\section*{Mean-field equation of state of a Fermi gas across a Feshbach resonance}

\subsection*{Problem}

Model $^6$Li as a uniform zero-temperature gas of fermions with mass $m=6$ amu and total density $n=1\,\mu\mathrm{m}^{-3}$, shared equally between two spin states. Opposite spins interact through a contact potential whose scattering length depends on the magnetic field $B$:
\begin{equation}
a=a_{\rm bg}\left(1+\frac{W}{B-B_0}\right).
\end{equation}
Assume $a_{\rm bg}=-75$ nm, $W=300$ G and $B_0=830$ G; the results belong to this model. Using Leggett's mean-field theory, which adopts the Bardeen--Cooper--Schrieffer (BCS) paired state for every $a$, find the chemical potential $\mu$ and pairing gap $\Delta$ at $700$ G, $B_0$ and $1000$ G.

\subsection*{Solution}

\paragraph{Gap and number equations.}
Define $\epsilon_k=\hbar^2k^2/2m$, $E_k=\sqrt{(\epsilon_k-\mu)^2+\Delta^2}$ and $\int_k=\int d^3k/(2\pi)^3$. For contact strength $g$, the BCS gap equation is $-1/g=\int_k 1/(2E_k)$, and two-body scattering gives $m/(4\pi\hbar^2a)=1/g+\int_k 1/(2\epsilon_k)$, with a common cutoff. Eliminate $g$, send the cutoff to infinity, and sum the BCS occupations over both spins:
\begin{equation}
-\frac{m}{4\pi\hbar^2a}=\int_k\left(\frac1{2E_k}-\frac1{2\epsilon_k}\right),\qquad
n=\int_k\left(1-\frac{\epsilon_k-\mu}{E_k}\right).
\end{equation}
Set $x=\mu/\Delta$, $y^2=\epsilon_k/\Delta$, $\xi=y^2-x$ and $s=\sqrt{\xi^2+1}$. With $k_F=(3\pi^2n)^{1/3}$ and $E_F=\hbar^2k_F^2/2m$, these equations become
\begin{equation}\label{eq:eos}
\frac1{k_Fa}=-\frac2\pi I_1\sqrt{\frac{\Delta}{E_F}},\qquad
\frac{\Delta}{E_F}=\left(\frac{2}{3I_2}\right)^{2/3},
\end{equation}
where $I_1=\int_0^\infty(y^2/s-1)\,dy$ and $I_2=\int_0^\infty y^2(1-\xi/s)\,dy$.

\paragraph{Elliptic integrals.}
Let $r=\sqrt{1+x^2}$, $p=(1+x/r)/2$ and $w=\sqrt{1-p\sin^2\phi}$. The complete elliptic integrals are $\mathsf K=\int_0^{\pi/2}d\phi/w$ and $\mathsf E=\int_0^{\pi/2}w\,d\phi$. Substituting $y=\sqrt r\,t$ with $t=\tan(\phi/2)$ gives $dy/s=d\phi/(2\sqrt r\,w)$, so $\int_0^\infty dy/s=\mathsf K/\sqrt r$. Now integrate the identities
\begin{align}
\frac{t^2}{2w}-\frac{dt}{d\phi}&=\frac{d}{d\phi}[t(w-1)]+\frac1{2w}-w,\\
3y^2\left(1-\frac\xi s\right)&=\frac{d}{dy}[y(\xi-s)]+\frac{r^2}{s}-x\left(\frac{y^2}{s}-1\right)
\end{align}
over $0<\phi<\pi$ and $0<y<\infty$. The boundary terms vanish, leaving
\begin{equation}\label{eq:ell}
I_1=\sqrt r\,(\mathsf K-2\mathsf E),\qquad
I_2=\tfrac13\left(r^{3/2}\mathsf K-xI_1\right).
\end{equation}
Equations \eqref{eq:eos} and \eqref{eq:ell}, with $\mu=x\Delta$, give the equation of state parametrized by $x$.

\paragraph{Three regimes.}
On the BCS side ($x\to\infty$, $a<0$), $\mathsf K\simeq\ln 8x$ and $\mathsf E\to1$. Hence $I_1\simeq\sqrt x\,(\ln 8x-2)$ and $I_2\simeq2x^{3/2}/3$, giving $\mu\simeq E_F$ and
\begin{equation}\label{eq:bcs}
\Delta\simeq\frac{8}{e^2}E_F\exp\left(-\frac{\pi}{2k_F|a|}\right).
\end{equation}

At unitarity ($1/a=0$), $\mathsf K=2\mathsf E$, whose root gives $\mu=0.591\,E_F$ and $\Delta=0.686\,E_F$.

On the dimer side ($x\to-\infty$, $a>0$), $p\simeq1/(4x^2)$ and $\mathsf K,\mathsf E\simeq(\pi/2)(1\pm p/4)$. Hence $I_1\simeq-(\pi/2)\sqrt{|x|}\,[1+1/(16x^2)]$ and $I_2\simeq\pi/(8\sqrt{|x|})$. With the dimer binding energy $E_B=\hbar^2/(ma^2)$, Eq.~\eqref{eq:eos} yields $E_B/2\simeq|\mu|+\Delta^2/(8|\mu|)$ and $n\simeq m^2a\Delta^2/(4\pi\hbar^4)$, so
\begin{equation}\label{eq:bec}
\mu\simeq-\frac{E_B}{2}+\frac{\pi\hbar^2an}{m}.
\end{equation}
Equating $2\mu+E_B$ to the Gross--Pitaevskii chemical potential $4\pi\hbar^2a_{dd}(n/2)/(2m)$ of condensed dimers gives the mean-field dimer--dimer scattering length $a_{dd}=2a$, a repulsion.

The full gap from Eq.~\eqref{eq:eos} is compared in the figure with the BCS limit \eqref{eq:bcs} for $a<0$ and with the dimer limit $\Delta\simeq E_F\sqrt{16/(3\pi k_Fa)}$, which follows from the density above, for $a>0$. Plotted against $1/(k_F|a|)$, the two branches of the full solution meet at the unitary value $\Delta=0.686\,E_F$, where both limits fail. As $1/(k_F|a|)$ grows beyond 1, each branch approaches its limit: the gap falls exponentially on the BCS side and rises as a square root on the dimer side.

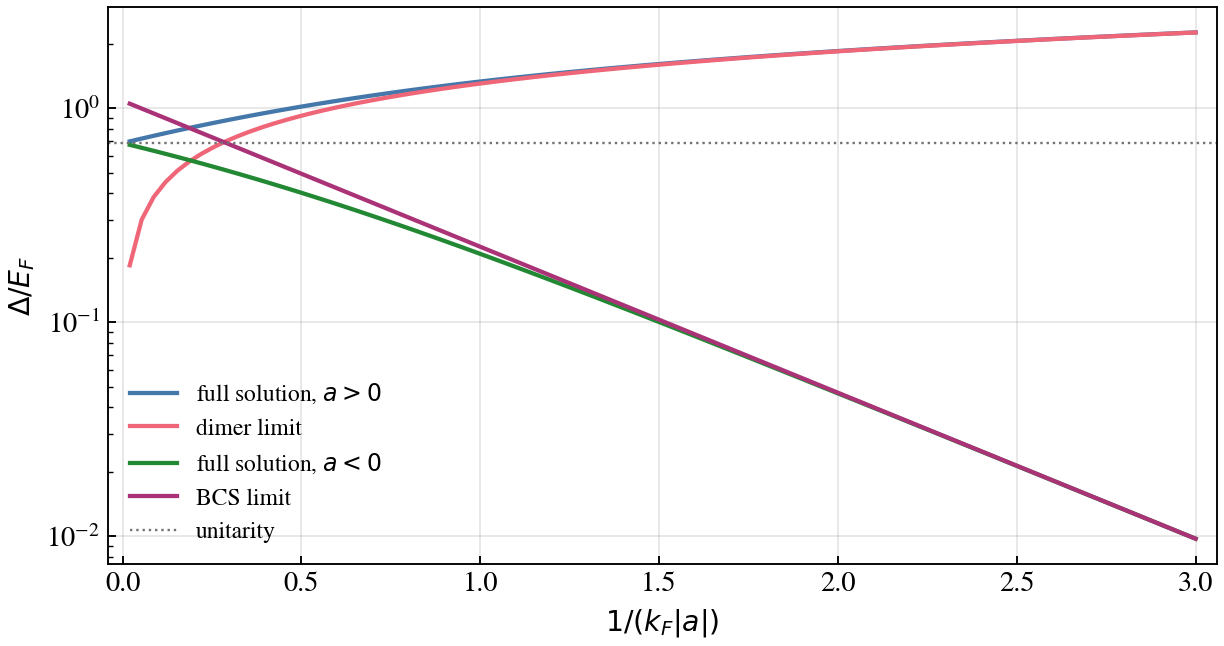

\paragraph{Numbers.}
The data give $k_F=3.09\,\mu\mathrm{m}^{-1}$ and $E_F/k_B=387$ nK, where $k_B$ is Boltzmann's constant. At each field, solve Eq.~\eqref{eq:eos} numerically for $x$, then evaluate $\Delta$ and $\mu$:
\begin{center}
\begin{tabular}{rrrrrr}
$B$ (G) & $a$ (nm) & $1/(k_Fa)$ & $x$ & $\Delta/k_B$ (nK) & $\mu/k_B$ (nK)\\
\hline
$700$ & $98.1$ & $3.30$ & $-4.56$ & $916$ & $-4178$\\
$830$ & $\pm\infty$ & $0$ & $0.860$ & $266$ & $228$\\
$1000$ & $-207$ & $-1.56$ & $10.8$ & $35.4$ & $383$
\end{tabular}
\end{center}

At $1000$ G, the limit \eqref{eq:bcs} gives $\Delta/k_B=36.2$ nK, against the tabulated $35.4$ nK. At $700$ G, the full solution has $(\mu+E_B/2)/k_B=24.9$ nK, while the limit \eqref{eq:bec} gives $24.9$ nK, with $a_{dd}=196$ nm.